Double-sheath limit on hot-cathode emission

1. Statement

A plasma that sends an ion current density Ji to a hot cathode accepts from it an electron current density

Je ≤ J_L = Ji √(M/m),   (1)

where m is the electron mass and M the ion mass. Equality holds when the field at the cathode vanishes. The sheath is then a double sheath, with negative charge next to the cathode and an equal positive charge next to the plasma. At given Ji the limit J_L depends neither on the sheath voltage nor on the cathode.

The premises are these. The cathode is the plane x = 0, at potential φ = 0, and the plasma edge is the plane x = d, at φ = U > 0. The sheath is steady, collisionless and free of magnetic field, and φ rises monotonically across it. Electrons of charge −e start from rest at the cathode. Ions of charge +e start from rest at the plasma edge and are absorbed by the cathode. The motion is nonrelativistic and no other charges are present. Je and Ji are magnitudes, and so is the field E = dφ/dx, which is zero at the plasma edge and E_c at the cathode. These premises are called the cold model below. Units are SI, and k is Boltzmann's constant.

Define the loading γ, the Child length d_C and the field scale E₀ by

γ = Je/J_L,  d_C = (2/3)(ε₀/Ji)^(1/2) (2e/M)^(1/4) U^(3/4),  E₀ = 4U/(3d_C).   (2)

The cathode field and the sheath thickness are then

E_c = E₀ √(1 − γ),  d = D(γ) d_C,   (3)

where D rises from 1 without emission to 1.366 at the limit.

2. Dimensional analysis

The cold model has two dimensionless groups, γ and d/d_C. The seven quantities Je, Ji, U, d, ε₀, e/m and e/M contain four independent dimensions, so Buckingham's theorem allows three groups: Je/Ji, M/m and d/d_C. The equation of the sheath merges the first two. Each charge density is a current density divided by a speed, and energy conservation gives the speed, so Poisson's equation reads

ε₀ d²φ/dx² = Je √(m/(2eφ)) − Ji √(M/(2e(U − φ))).   (4)

With u = φ/U and ξ = x/d_C it becomes

d²u/dξ² = (4/9)[γ/√u − 1/√(1 − u)].   (5)

The two end potentials and the zero field at the plasma edge leave one relation between γ and d/d_C. Zero field at the cathode adds a second and makes both groups pure numbers. At the limit, therefore, Je scales as Ji M^(1/2), the thickness as U^(3/4) Ji^(−1/2) M^(−1/4), and the field as U^(1/4) Ji^(1/2) M^(1/4).

Each further energy in the problem adds its ratio to eU as a group. Sections 5 to 7 treat the entry energies, the plasma electron temperature and the rest energies in turn.

3. Proof of the limit

The limit is a momentum balance. Let p_e(φ) and p_i(φ) be the magnitudes of the particle momenta at potential φ. The derivative of momentum with respect to kinetic energy is 1/v, with v the speed, so the right side of (4) is the φ-derivative of (Je p_e + Ji p_i)/e. The left side is the φ-derivative of ε₀E²/2. Integration from the plasma edge gives

ε₀E²/2 = (Ji/e)[p_i(φ) − p_i(U)] − (Je/e)[p_e(U) − p_e(φ)].   (6)

At the cathode this is ε₀E_c²/2 = (Ji Δp_i − Je Δp_e)/e, where Δp is the momentum that a particle gains in crossing the sheath. A square cannot be negative, so

Je/Ji ≤ Δp_i/Δp_e,   (7)

with equality for E_c = 0. In the cold model Δp_i = √(2MeU) and Δp_e = √(2meU), which proves (1).

Every current allowed by (7) has a solution. Since 1/v falls as the kinetic energy rises, both momenta are strictly concave functions of φ, and so is the right side of (6). It is non-negative at the two ends, hence positive between them. It leaves a zero at least linearly, so the thickness ∫dφ/E is finite. This argument and (7) hold for any entry energies, with the momenta averaged over the flux, and for relativistic motion.

By (2), Ji √(2MU/e) = ε₀E₀²/2, and in the cold model (6) becomes

E² = E₀² G(u),  G(u) = √(1 − u) − γ(1 − √u).   (8)

Setting u = 0 gives the first of (3). By Gauss's law the net charge of the sheath per unit area is ε₀E_c, which vanishes at γ = 1. By (5) the charge density then changes sign once, at u = 1/2, and this is the double layer of Section 1.

4. Small and large loading

The thickness is linear in γ at both ends of its range:

D = 1 + c₀γ + …  for γ → 0,
D = D(1) − c₁(1 − γ) + …  for γ → 1,   (9)

with c₀ = 0.189 and c₁ = 1.26. The two lines cross at γ = 0.84.

To prove this, integrate dx = U du/E with (8) and substitute √u = (1 − τ²)/(1 + τ²), which turns G into 2τ(1 − γτ)/(1 + τ²):

D = (3/4) ∫₀¹ G^(−1/2) du = 3√2 ∫₀¹ √τ (1 − τ²)(1 + τ²)^(−5/2) (1 − γτ)^(−1/2) dτ.   (10)

The integrand rises with γ, and so does D. Differentiating the first form at γ = 0 gives

c₀ = (3/8) ∫₀¹ (1 − √u)(1 − u)^(−3/4) du = (3/8)[4 − B(3/2, 1/4)],

where B is Euler's beta function. Differentiating the second form at γ = 1 gives the convergent integral

c₁ = (3/√2) ∫₀¹ τ^(3/2) (1 + τ)(1 + τ²)^(−5/2) (1 − τ)^(−1/2) dτ.

By (2), Ji is proportional to 1/d_C² = D²/d². At fixed U and d, each current of the double sheath therefore exceeds its single-species Child–Langmuir value by the factor D(1)² = 1.865.

The cathode field starts as E₀(1 − γ/2), is halved at γ = 3/4 and ends in a square-root zero. The largest field lies where the charge density in (5) vanishes, at u = γ²/(1 + γ²), and (8) gives it as E₀[√(1 + γ²) − γ]^(1/2). The maximum thus moves from the cathode to the middle of the sheath as γ goes from 0 to 1.

5. Entry energies

Entry energy of the ions lowers the limit and entry energy of the electrons raises it, in both cases by a leading term proportional to the square root of that energy. Let the ions enter with energy w·eU. Let the electrons leave as a half-Maxwellian at the cathode temperature T_c, and put θ = kT_c/(eU). Then

Je/Ji ≤ √(M/m) f(w)/g(θ),   (11)

f(w) = √(1 + w) − √w,
g(θ) = 1 − (1/2)√(πθ) [1 − exp(1/θ) erfc(1/√θ)].   (12)

For the proof, note that f is the ion momentum gain in units of √(2MeU). The emitted flux has the distribution exp(−s) ds in its normal energy s·kT_c, so the mean electron gain in units of √(2meU) is

g = ∫₀^∞ [√(1 + θs) − √(θs)] exp(−s) ds.

Integration by parts gives (12), and (7) gives (11). Both f and g decrease from 1 as their arguments grow.

Expanding the square roots, and for large θ the error function, gives

f = 1 − √w + w/2 + …  for w ≪ 1,
f = [1 − 1/(4w) + …]/(2√w)  for w ≫ 1,
g = 1 − (1/2)√(πθ) + θ/2 + …  for θ ≪ 1,
g = (1/2)√(π/θ) − 2/(3θ) + …  for θ ≫ 1.

The square-root corrections are the entry momenta, which are subtracted from the exit momenta in Δp. Take the crossover to be the point where a gain is halved. It lies at w = 9/16 for the ions and at θ = 0.95 for the electrons.

6. Plasma electrons

Add plasma electrons of temperature T_e and put η = eU/(kT_e). The loading at zero cathode field becomes a function γ*(η), with

γ* = 1 − √(2/η) + 3/(4η) + …  for η ≫ 1,   (13)

γ* = (4√2/9) η^(5/2) (1 − 91η/36 + …)  for η ≪ 1.   (14)

The crossover γ* = 1/2 lies at η = 5.66.

The premises are a Boltzmann density for the plasma electrons, emitted electrons that start from rest, and ions that enter with the least energy a·kT_e that permits a sheath. Put ψ = e(U − φ)/(kT_e). The plasma edge is now the limit ψ → 0, where field and net charge vanish. There the ion density is n₀, and the emitted electrons have the density βn₀. The net charge density in units of en₀ is

ρ = (1 + ψ/a)^(−1/2) − β(1 − ψ/η)^(−1/2) − (1 − β) exp(−ψ).   (15)

Poisson's equation gives ε₀E²/2 = n₀kT_e S(ψ), where S is the integral of ρ from 0 to ψ. Since ρ(0) = 0, a non-negative S requires dρ/dψ ≥ 0 at the edge. This is the Bohm criterion, and the least ion energy satisfies it with equality:

1/(2a) = 1 − β − β/(2η).   (16)

Zero field at the cathode means S(η) = 0, or

2a[√(1 + η/a) − 1] = 2βη + (1 − β)(1 − exp(−η)).   (17)

The densities and speeds at the edge give Ji = en₀√(2akT_e/M) and γ = β√(η/a). Equations (16) and (17) therefore fix γ*.

They have one root. The ion term of S(η) is convex in 1/a, hence in β, and the other terms are linear in β. At β = 0, S(η) is positive because (1 + 2ψ)^(−1/2) > exp(−ψ). At the largest value that (16) allows, β = 2η/(2η + 1), it equals [η − 2η² − 1 + exp(−η)]/(2η + 1), which is negative. A convex function with these end values has one zero, and any larger β would make E_c² negative.

The field at this root is real throughout the sheath. The function ρ is a superposition of exponentials exp(−sψ), with negative weight for s < 0 from the emitted electrons, positive weight for s > 0 from the ions, and a negative point weight at s = 1. The weight changes sign three times, so by Laguerre's extension of Descartes's rule ρ has at most three zeros. The double zero at the edge uses two. Since S(η) = 0 and ρ is negative near the cathode, ρ passes once from positive to negative, and S > 0 between the ends.

For large η, divide (17) by 2√(aη):

γ* = √(1 + a/η) − √(a/η) − (1 − β)(1 − exp(−η))/(2√(aη)).   (18)

To leading order β = 1/√(2η), and (16) gives a = (1 + β)/2. The three terms become 1 + 1/(4η), −(1 + β/2)/√(2η) and −(1 − 3β/2)/√(2η), whose sum is (13). Half of the leading deficit is the entry momentum of the ions and half is the pressure of the plasma electrons. The ratio of this deficit to the leading thermal gain (1/2)√(πθ) of Section 5 is √(8T_e/(πT_c)). It is independent of U, and the two corrections cross over at T_e = πT_c/8.

For small η, expand the ion and plasma-electron terms of (17). Neutrality and (16) remove the first two orders and leave

(3/4)βη = [1/(8a²) − (1 − β)/6]η³ − [5/(64a³) − (1 − β)/24]η⁴ + ….

The lowest order is β = 4η²/9, so a = (1 + 2η/9)/2. The next order is β = (4η²/9)(1 − 29η/12), and γ = β√(η/a) gives (14).

A Boltzmann density is that of a full Maxwellian, so it presumes that plasma electrons reaching the cathode are returned. Their one-way current density there is en₀(1 − β) exp(−η) √(kT_e/(2πm)), and its ratio to Je is

P = (1 − β) exp(−η)/(2β√(πη)).

P equals 1 at η = 1.0 and grows as η^(−5/2) for small η. The branch (14) thus belongs to a cathode that returns these electrons, whereas on the branch (13) their current is exponentially small.

7. Ion mixtures and high voltage

Let ion species j, of mass M_j and charge Z_j e, carry the fraction y_j of Ji. The cold model then holds with M replaced by M_eff, where

√M_eff = Σ y_j √(M_j/Z_j).   (19)

The reason is that each species adds to (4) a term with the same dependence on φ and with the coefficient y_j Ji √(M_j/Z_j). For two singly charged species, a fraction y of mass M₂ multiplies J_L by 1 + y(√(M₂/M) − 1) over the whole range of y. The two species deliver equal momentum at y = 1/(1 + √(M₂/M)).

For relativistic motion from rest, with c the speed of light, Δp_e² = 2meU + (eU/c)², and likewise for the ions. With the magnetic field still omitted, (7) gives

Je/Ji ≤ √[(2Mc² + eU)/(2mc² + eU)].   (20)

For small U the right side is √(M/m)[1 − (1 − m/M)eU/(4mc²)]. Between the crossovers eU = 2mc² and eU = 2Mc² it goes over to √(2Mc²/(eU)). Beyond the second it tends to 1 + (M − m)c²/(eU).

8. Cathode temperature

In the cold model the electron current reaches the limit J_L at a crossover temperature T* of the cathode. Take the supply from the Richardson–Dushman law without reflection,

J_R = A T_c² exp(−Φ/(kT_c)),  A = 4πmek²/h³,

with h Planck's constant and a constant work function Φ. An extracting field lowers Φ by the Schottky term √(e³E_c/(4πε₀)). Two more groups appear, the supply ratio r = J_R/J_L and σ = √(e³E₀/(4πε₀))/(kT_c). With (3), the loading of the cold model obeys

γ = r exp[σ(1 − γ)^(1/4)].   (21)

The left side rises with γ and the right side falls to r at γ = 1. There is thus one root for r ≤ 1 and none for r > 1. The Schottky term vanishes at r = 1, so T* follows from J_R = J_L. In the variable z = Φ/(2kT*) this reads z exp(z) = (Φ/(2k))√(A/J_L), whence

T* = Φ/[2k W₀((Φ/(2k))√(A/J_L))],   (22)

with W₀ the principal branch of Lambert's function. Differentiating J_R = J_L gives d ln T*/d ln J_L = 1/(2 + Φ/(kT*)).

For small r, one iteration of (21) gives γ = r exp(σ)[1 − (σ/4) r exp(σ) + …]. Near r = 1, put δ = 1 − γ and L = −ln r. Then L = σδ^(1/4) + δ + …, and inversion gives

δ = (L/σ)⁴ (1 − 4L³/σ⁴ + …).

The current meets its limit with a fourth-power law. For small σ this law gives way to δ ≈ L around δ = σ^(4/3), where the two terms of L are equal. At fixed r < 1 and small σ, the loading is r[1 + σ(1 − r)^(1/4) + …]. For any σ, half loading occurs at r = (1/2) exp(−σ/2^(1/4)), which is an exponentially small supply when σ is large.

With the emission energies of Section 5 included and w = 0, the cathode field vanishes at r = 1/g(θ). For larger r, take the potential to have a single minimum at a depth φ_m below the cathode. The electrons that pass it are again half-Maxwellian and carry Je = J_R exp(−eφ_m/(kT_c)). No ion is reflected, because the cathode lies below the plasma in potential. The minimum is a field-free plane, so (11) holds as an equality between it and the plasma, with the voltage U + φ_m:

Je = J_L/g(θ′),  θ′ = θ/[1 + θ ln(J_R/Je)].   (23)

Since θ′ < θ and g decreases, J_L < Je < J_L/g(θ). Surplus emission deepens the minimum logarithmically and leaves the current between these bounds.

9. Tungsten cathode in a B⁺-dominated BF₃ discharge

The tungsten cathode is represented by a model emitter with an assumed work function of 4.5 eV and the constant A = 120 A/(cm² K²) of Section 8. The discharge has an assumed ion current density of 50 mA/cm², an assumed sheath voltage of 60 V and an assumed kT_e of 3 eV. The ion masses are 11.009 amu for ¹¹B⁺ and 49.005 amu for ¹¹BF₂⁺. All results below are those of this model.

For pure B⁺ in the cold model, √(M/m) = 141.7 and J_L = 7.08 A/cm². At the limit the ions carry 0.70 % of the cathode current, and the electrons bring the power density J_L U = 425 W/cm² into the plasma. Between zero and full loading the sheath widens from 124 µm to 169 µm. The cathode field falls from 6.46 kV/cm to zero, and the final peak field is 4.16 kV/cm.

Equation (22) gives T* = 2792 K, at which σ = 0.127 and θ = 0.00401. Doubling Ji doubles the limit and raises T* by 97 K. Below T*, (21) gives:

T_c (K) | J_R (A/cm²) | γ | Je (A/cm²) | E_c (kV/cm)
2500 | 0.637 | 0.103 | 0.731 | 6.12
2750 | 5.15 | 0.793 | 5.61 | 2.94

At 3000 K the supply is 29.8 A/cm². By (23) the plasma accepts 7.50 A/cm², and a potential minimum 0.36 V deep returns the rest.

Taken one at a time, the extensions change the zero-field current as follows, with an assumed BF₂⁺ current fraction y = 0.2 in the last row:

Extension | Factor on J_L | Je (A/cm²)
Emission energies at T*, (11) with w = 0 | 1.06 | 7.49
Plasma electrons and Bohm ions, (16) and (17) | 0.715 | 5.07
BF₂⁺ admixture, (19) | 1.22 | 8.66

The plasma electrons and Bohm ions give the largest change of the three. With them n₀ = 5.70 × 10¹¹ cm⁻³ and P = 9.5 × 10⁻¹⁰, and (22) with γ*J_L in place of J_L gives a crossover temperature of 2748 K. BF₂⁺ would deliver half of the ion momentum at y = 0.32. The relativistic bound (20) lies below (1) by the fraction 2.9 × 10⁻⁵.

At fixed Ji and T_e, the plasma electrons make the zero-field current depend on the sheath voltage:

U (V) | η | γ* from (16) and (17) | Series (13) | Je (A/cm²)
15 | 5 | 0.473 | 0.518 | 3.35
60 | 20 | 0.715 | 0.721 | 5.07
240 | 80 | 0.850 | 0.851 | 6.02

The current rises through these three voltages and stays below J_L, which by (13) it approaches with a deficit proportional to U^(−1/2).

How high must the sheath voltage be for the cold limit to apply? The plot shows the zero-field current γ*J_L from (16) and (17) against U, together with the series (13), for B⁺ at Ji = 50 mA/cm² and kT_e = 3 eV. The current reaches half of J_L at U = 17 V and is still 15 % short of it at 240 V, while the series follows the full result closely well above the crossover and overestimates it below.

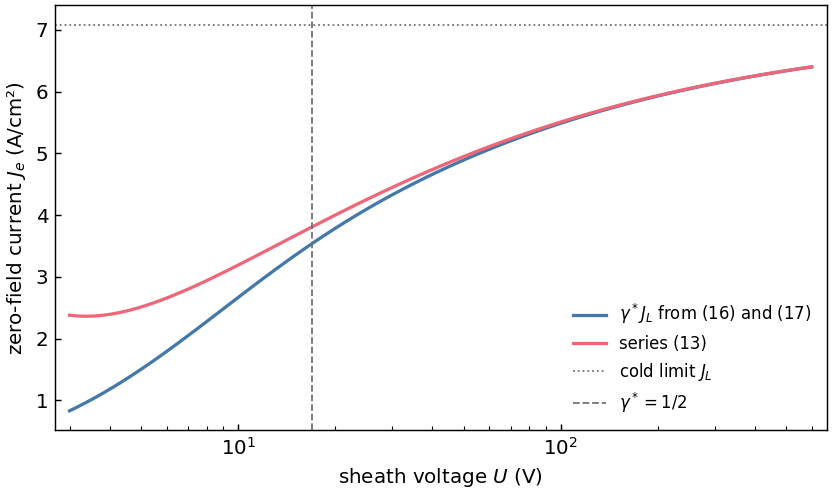

